# Escaping from a neutral and from a charged partner

A mobile defect wanders through a crystal at 300 K, near a fixed partner that destroys it on contact, 5 Å from the partner's centre. If the partner is neutral, this is the familiar random walk near an absorbing sphere. Now give the two opposite unit charges, in a medium of dielectric constant 12. Their attraction energy equals $kT$ at the distance $r_c = 46$ Å, and there we release the defect. The curves solve the diffusion equation for one isolated pair, without screening by other charges.

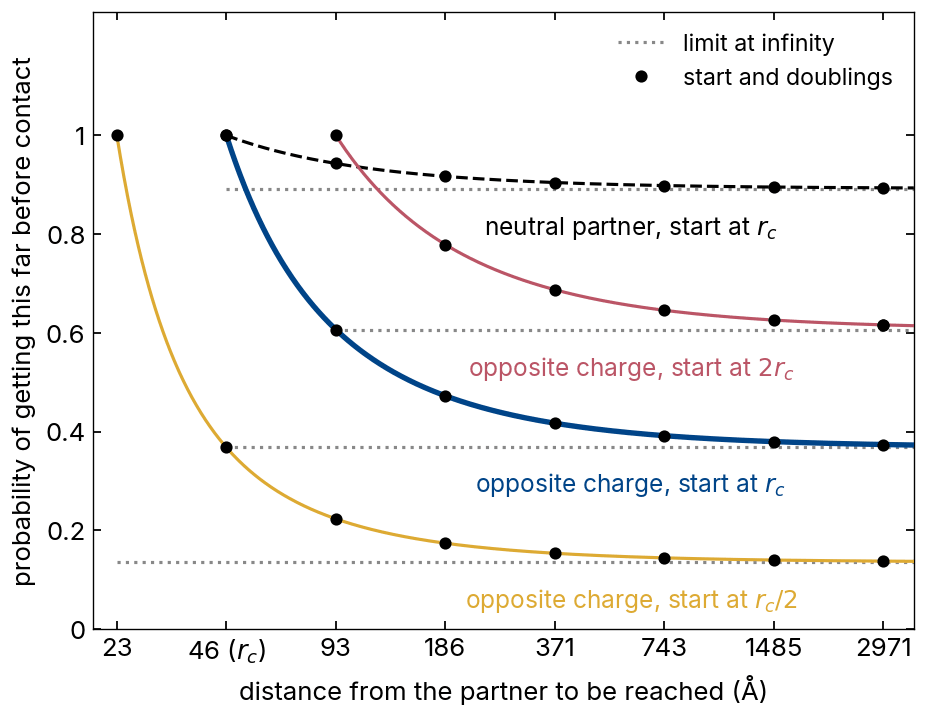

**The neutral partner.** Follow the dashed curve outward. It levels off near 0.89, so about 0.11 of the walkers are lost. Multiply that loss by the starting distance: $0.11 \times 46\ \text{Å} \approx 5\ \text{Å}$, the contact radius $a$. The chance of never touching the sphere from a distance $r$ is $1-a/r$.

**The charged partner.** Now follow the thick blue curve to its black point at 93 Å, the first doubling of the distance. A grey dotted line starts at this point. Trace it to the right: it is the level towards which the red curve sinks, and the red curve belongs to a defect released at 93 Å.

A random walker has no memory. Having reached 93 Å, our defect has the same prospects as one released there, so its chance of final escape is the blue height at 93 Å times the red limit. The dotted line says that these two factors are equal. Square the blue height at 93 Å and you get the blue curve's own limit. The first doubling is as dangerous as the whole infinite journey after it.

The reason is the form of the escape probability, $e^{-r_c/r}$ for $r_c \gg a$. Doubling $r$ halves the exponent, so half of it is used up on the first stretch and half is left for the rest.

**What carries over.** For $r \gg a$ the neutral result is also nearly an exponential, $1-a/r \approx e^{-a/r}$, so the same rule should hold approximately. The dashed curve confirms it: about 0.94 at the first doubling, and $0.94^2 \approx 0.88$, close to its limit. Close to the neutral sphere the rule fails. From 10 Å, the chance of reaching 20 Å is $0.50/0.75 \approx 0.67$, while the chance of escaping from there is 0.75.

**What changes.** The length in the exponent grows from $a$ to $r_c$, about ninefold. For a defect coming from far away, the charged partner therefore captures like a neutral absorbing sphere of radius 46 Å. For our defect, the two are very different. Released on the surface of such a sphere, it would be absorbed at once; released at $r_c$ from the charge, it still gets away for good with the probability at which the blue curve levels off, more than one time in three.